\section*{Response of the gun pressure to changes in differential pumping}

\subsection*{The question}

Nitrogen is bled into the specimen chamber of a variable-pressure electron microscope used to inspect wafers and photomasks. The gas passes up the column through a chain of apertures. Each aperture opens into a pumped volume, called a stage, and the last stage holds the gun.

We treat a model column with three stages, the gun included. The chamber is held at $p_0=2$\,Pa, the temperature is $T=300$\,K, and the molecular mass is $m=28$\,amu. The assumed aperture diameters, counted from the chamber, are $d_1=0.2$\,mm, $d_2=0.5$\,mm and $d_3=1$\,mm. The assumed total pumping speed is $S_t=15$\,L/s, divided equally, so that each stage has $S=S_t/3=5.0$\,L/s.

Each change below starts from this baseline. Does the gun pressure rise or fall, and by what factor?

\begin{itemize}
\item[(a)] The chamber pressure is doubled.
\item[(b)] All three speeds are doubled.
\item[(c)] The speed of the first stage is doubled.
\item[(d)] The extra speed of (c) is instead shared equally among the three stages.
\item[(e)] Half of the gun's speed is transferred to the first stage.
\item[(f)] Half of the first stage's speed is transferred to the gun.
\item[(g)] The diameter of the first aperture is doubled.
\item[(h)] The total speed is divided in proportion to the aperture conductances.
\item[(i)] The total speed is divided equally among four stages. The new stage sits just before the gun and adds one more aperture of diameter $d_3$.
\end{itemize}

\subsection*{Premises and conventions}

Number the stages $i=1,\dots,n$ and give the chamber the index $0$. Aperture $i$ joins volume $i-1$ to volume $i$. Throughput means pressure times volume flow rate, which at fixed temperature is proportional to the number of molecules passing per second. The results rest on five premises.

\begin{enumerate}
\item The gas is ideal, isothermal and in a steady state, and the bleed is regulated to hold $p_0$ at its set value.
\item Each volume contains a Maxwellian gas at one pressure $p_i$. A molecule entering a stage is scattered by the walls before it reaches another aperture.
\item The apertures are thin circular holes in molecular flow: the mean free path on either side is large compared with the diameter.
\item Pump $i$ removes the throughput $S_ip_i$. The speed $S_i$ is taken at the stage itself and is independent of pressure.
\item The bleed is the sole source of gas.
\end{enumerate}

By the kinetic theory of effusion, molecules strike unit area at a rate equal to $\bar v/4$ times their number density, where $\bar v$ is the mean molecular speed. Subtracting the two opposing flows through aperture $i$ gives its net throughput $Q_i$ and its conductance $C_i$:
\begin{equation}
Q_i=C_i\,(p_{i-1}-p_i),\qquad
C_i=\frac{\pi d_i^2}{16}\,\bar v,\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:cond}
\end{equation}

\subsection*{From the gas balance to the equal-speed rule}

Gas entering a stage leaves through the pump or through the next aperture:
\begin{equation}
C_i\,(p_{i-1}-p_i)=S_ip_i+C_{i+1}\,(p_i-p_{i+1}),\qquad C_{n+1}=0 .
\label{eq:balance}
\end{equation}
Define $A_i$ by $Q_i=A_ip_i$; it is the combined speed of everything behind aperture $i$. Equation~\eqref{eq:cond} then gives $p_{i-1}/p_i=1+A_i/C_i$. Using the same relation for $p_i/p_{i+1}$ in the last term of Eq.~\eqref{eq:balance}, which equals $A_{i+1}p_{i+1}$, we obtain a recursion that starts at the gun:
\begin{equation}
A_n=S_n,\qquad
A_i=S_i+\frac{C_{i+1}A_{i+1}}{C_{i+1}+A_{i+1}},\qquad
R\equiv\frac{p_0}{p_n}=\prod_{i=1}^n\left(1+\frac{A_i}{C_i}\right).
\label{eq:full}
\end{equation}
The fraction added to $S_i$ lies between $0$ and $C_{i+1}$. Write $g_i=C_i+C_{i+1}$ for the sum of the conductances adjoining stage $i$. Each factor of $R$ then lies between $S_i/C_i$ and $(S_i+g_i)/C_i$, so
\begin{equation}
R_0<R\le R_1,\qquad
R_0=\prod_{i=1}^n\frac{S_i}{C_i},\qquad
R_1=\prod_{i=1}^n\frac{S_i+g_i}{C_i}.
\label{eq:bounds}
\end{equation}
Since $1+y\le e^y$, the two bounds satisfy
\begin{equation}
\frac{R_1}{R_0}\le e^{\varepsilon},\qquad
\varepsilon=\sum_{i=1}^n\frac{g_i}{S_i}.
\label{eq:eps}
\end{equation}
When every speed so far exceeds its adjoining conductances that $\varepsilon\ll1$, the pressure ratio is therefore $R\simeq R_0$, the product of the $S_i/C_i$.

Now fix the apertures and the total $S_t=\sum_iS_i$. The inequality of arithmetic and geometric means states that $\prod_iS_i\le(S_t/n)^n$, with equality when all speeds are equal and for no other division. This gives the \emph{equal-speed rule}:
\begin{equation}
R_0^{\max}=\frac{(S_t/n)^n}{\prod_{i=1}^nC_i}
\qquad\text{at}\qquad S_1=\dots=S_n=\frac{S_t}{n}.
\label{eq:rule}
\end{equation}
The conductances enter $R_0$ through one common factor. They set the height of the maximum and have no influence on its position.

\subsection*{The baseline in numbers}

Equation~\eqref{eq:cond} gives $\bar v=476$\,m/s. With Eq.~\eqref{eq:full}, the stages of the model column have the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Stage & $C_i$ (L/s) & $S/C_i$ & $p_{i-1}/p_i$ & $p_i$ (Pa)\\
\hline
1 & $0.00374$ & $1337$ & $1344$ & $0.00149$\\
2 & $0.0234$ & $214$ & $219$ & $6.80 \times 10^{-6}$\\
3 (gun) & $0.0935$ & $53.5$ & $54.5$ & $1.25 \times 10^{-7}$\\
\hline
\end{tabular}
\end{center}

The rule gives $R_0=1.53 \times 10^{7}$, the full balance gives $R=1.60 \times 10^{7}$, and $\varepsilon=0.0475$. For an assumed hard-sphere diameter $\sigma=0.4$\,nm, the mean free path $\lambda=k_BT/(\sqrt2\,\pi\sigma^2p)$ is $2.91$\,mm in the chamber, or $14.6$ times $d_1$. The ratio of upstream mean free path to diameter is larger still at the other two apertures, in keeping with premise 3.

\subsection*{Predictions by reasoning}

A prime marks a value after the change. Define the response $\Gamma$ as the new gun pressure divided by the old one, so that $\Gamma>1$ means a rise. Let $\Gamma_0$ be its prediction from $R_0$. For an unchanged number of stages,
\begin{equation}
\Gamma=\frac{p_0'}{p_0}\,\frac{R}{R'},\qquad
\Gamma_0=\frac{p_0'}{p_0}\prod_{i=1}^n\frac{C_i'}{C_i}\,\frac{S_i}{S_i'} .
\label{eq:response}
\end{equation}

\paragraph{(a) Chamber pressure.} No conductance or speed depends on pressure, so the ratio $R$ is unchanged. Every stage pressure follows the chamber, and the gun pressure rises by $\Gamma_0=2$.

\paragraph{(b) All speeds.} Each stage divides the pressure it receives by twice as much as before. The three factors multiply, and the gun pressure falls: $\Gamma_0=1/8$.

\paragraph{(c) One speed.} One factor of the product doubles, so the gun pressure falls with $\Gamma_0=1/2$. Doubling the second or the third speed gives the same prediction. The first pump removes the fraction $S_1/A_1$ of the gas entering the column, $99.5$\,\% at the baseline, but that share does not appear in Eq.~\eqref{eq:response}.

\paragraph{(d) The same addition, shared.} The total is $4S$, as in (c), and by Eq.~\eqref{eq:rule} an equal division must do better. Each speed grows by $4/3$, so $\Gamma_0=(3/4)^3=27/64$, which is $27/32$ of the result in (c). The reason shows in the gain per unit of added speed,
\begin{equation}
\frac{\partial\ln R_0}{\partial S_i}=\frac{1}{S_i}.
\label{eq:marginal}
\end{equation}
A small addition is worth most at the stage that has the least speed, and in (c) the first stage keeps receiving speed after it has overtaken the others.

\paragraph{(e) and (f) Transfers.} The baseline is the maximum of $R_0$ at this total, so a transfer in either direction raises the predicted gun pressure. With $S_1'=(1+x)S$ and $S_3'=(1-x)S$,
\begin{equation}
\Gamma_0=\frac{1}{(1+x)(1-x)}=\frac{1}{1-x^2}.
\label{eq:transfer}
\end{equation}
Case (e) has $x=1/2$ and case (f) has $x=-1/2$; both give $\Gamma_0=4/3$. There is no term linear in $x$, and a transfer of one tenth of a stage's speed raises the predicted pressure by $1.01$\,\%.

\paragraph{(g) A wider aperture.} Conductance is proportional to $d^2$, so the gun pressure rises by $\Gamma_0=4$. The first pump now carries more gas, but the maximum in Eq.~\eqref{eq:rule} remains at equal speeds. Helping that pump with the transfer of (e) multiplies the rise by a further $4/3$, to $16/3$.

\paragraph{(h) Speeds matched to conductances.} Here $S_i'=S\,C_i/\bar C$, where $\bar C$ is the arithmetic mean of the three conductances. All stages now have the same $S_i'/C_i$, but their speeds are unequal, so the predicted gun pressure rises:
\begin{equation}
\Gamma_0=\frac{\bar C^{\,3}}{C_1C_2C_3}
=\frac{(d_1^2+d_2^2+d_3^2)^3}{27\,(d_1d_2d_3)^2}=7.95.
\label{eq:matched}
\end{equation}
This is the cube of the ratio of the arithmetic to the geometric mean of the conductances.

\paragraph{(i) A fourth stage.} Two effects compete. The three existing factors each shrink to $3/4$ of their value, and a new factor $S_t/(4C_4)$ appears. Applying Eq.~\eqref{eq:rule} for $n=3$ and $n=4$ gives
\begin{equation}
\Gamma_0=\left(\frac43\right)^3\frac{4C_4}{S_t}.
\label{eq:fourth}
\end{equation}
The predicted pressure falls if $4C_4/S_t<27/64$. With $C_4=C_3$ we have $4C_4/S_t=0.0249$, so it falls, with $\Gamma_0=0.0591$. This is a larger reduction than doubling every pump achieves in (b).

\subsection*{Answers by calculation}

For three stages, put $D_i=S_i+g_i$. Multiplying out Eq.~\eqref{eq:full} gives
\begin{equation}
R=\frac{D_1D_2D_3-C_2^2D_3-C_3^2D_1}{C_1C_2C_3}.
\label{eq:three}
\end{equation}
We use this for (a) to (h), and the recursion itself for the four stages of (i).

The departure from the prediction can also be estimated. The fraction in Eq.~\eqref{eq:full} equals $C_{i+1}-C_{i+1}^2/(C_{i+1}+A_{i+1})$, so $R$ and $R_1$ agree to first order in the ratios of conductance to speed. To that order $\ln(R/R_0)=\varepsilon$, and hence
\begin{equation}
\ln\frac{\Gamma}{\Gamma_0}\simeq\varepsilon-\varepsilon'.
\label{eq:correction}
\end{equation}
The last two columns of the table compare the two sides of this relation.

\begin{center}
\begin{tabular}{llcccc}
\hline
Change & Gun pressure & $\Gamma_0$ & $\Gamma$ & $100\ln(\Gamma/\Gamma_0)$ & $100(\varepsilon-\varepsilon')$\\
\hline
(a) & rises & $2$ & $2$ & $0$ & $0$\\
(b) & falls & $0.125$ & $0.128$ & $2.31$ & $2.38$\\
(c) & falls & $0.500$ & $0.501$ & $0.27$ & $0.27$\\
(d) & falls & $0.422$ & $0.427$ & $1.15$ & $1.19$\\
(e) & rises & $1.333$ & $1.312$ & $-1.61$ & $-1.69$\\
(f) & rises & $1.333$ & $1.334$ & $0.07$ & $0.08$\\
(g) & rises & $4$ & $3.99$ & $-0.22$ & $-0.22$\\
(h) & rises & $7.95$ & $7.51$ & $-5.68$ & $-5.91$\\
(i) & falls & $0.0591$ & $0.0555$ & $-6.33$ & $-6.57$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The largest relative departure is in (i), where $\Gamma$ lies $6.1$\,\% below $\Gamma_0$. In (b), (c) and (d) the added speed lowers $\varepsilon$, so the pressure falls by less than predicted.

The calculation also separates (e) from (f). The right side of Eq.~\eqref{eq:correction} is $(g_1/3-g_3)/S$ for (e) and $(g_3/3-g_1)/S$ for (f). In this column $g_1<g_3$, so taking speed from the gun does less harm than taking it from the first stage. Combining (g) with (e) gives $\Gamma=5.24$, against $3.99$ for (g) alone, which confirms that the transfer makes the wider aperture's effect worse.

The full response $\Gamma$ from Eq.~\eqref{eq:three} is compared in the figure with the prediction $\Gamma_0$ as the transfer $x$ is varied, for the baseline apertures and for the doubled $d_1$ of (g), with $p_0$, $S_2$ and $S_t=15$\,L/s held fixed. The wider aperture raises the gun pressure about fourfold but leaves the flat minimum very close to equal speeds, $x=0$. The prediction follows the full balance closely near that minimum and overestimates the pressure most at large positive $x$, where the gun's remaining speed is no longer large compared with $g_3$.

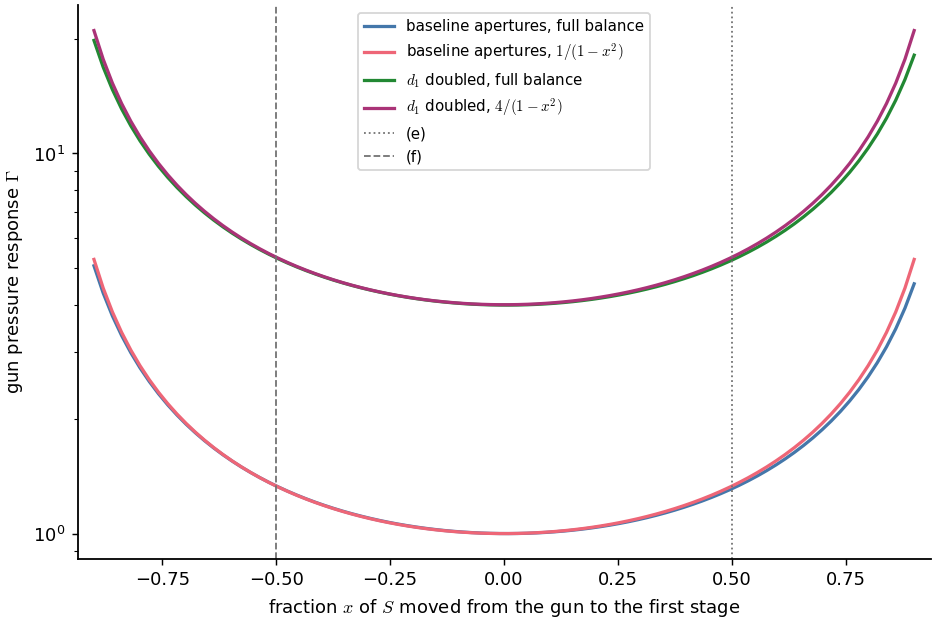

\subsection*{How much can any other division gain?}

At fixed apertures and fixed $S_t$, the sum of the $S_i+g_i$ is also fixed. Applying the inequality of the means to $R_1$ in Eq.~\eqref{eq:bounds} gives a ceiling that holds for every division, whatever the size of $\varepsilon$:
\begin{equation}
R\le R_1\le\frac{(S_t/n+\bar g)^n}{\prod_{i=1}^nC_i},\qquad
\bar g=\frac1n\sum_{i=1}^ng_i .
\label{eq:ceiling}
\end{equation}
The bound $R_1$ reaches this ceiling at $S_i=S_t/n+\bar g-g_i$, provided these speeds are positive. For the baseline apertures they are $5.05$, $4.96$ and $4.99$\,L/s. The stage with the largest adjoining conductances receives the least speed, because its apertures already contribute most to $S_i+g_i$.

Comparing the ceiling with $R$ at equal speeds shows that no redistribution of $S_t$ can lower the baseline gun pressure by more than $0.044$\,\%. With the wider first aperture of (g), the corresponding limit is $0.042$\,\%.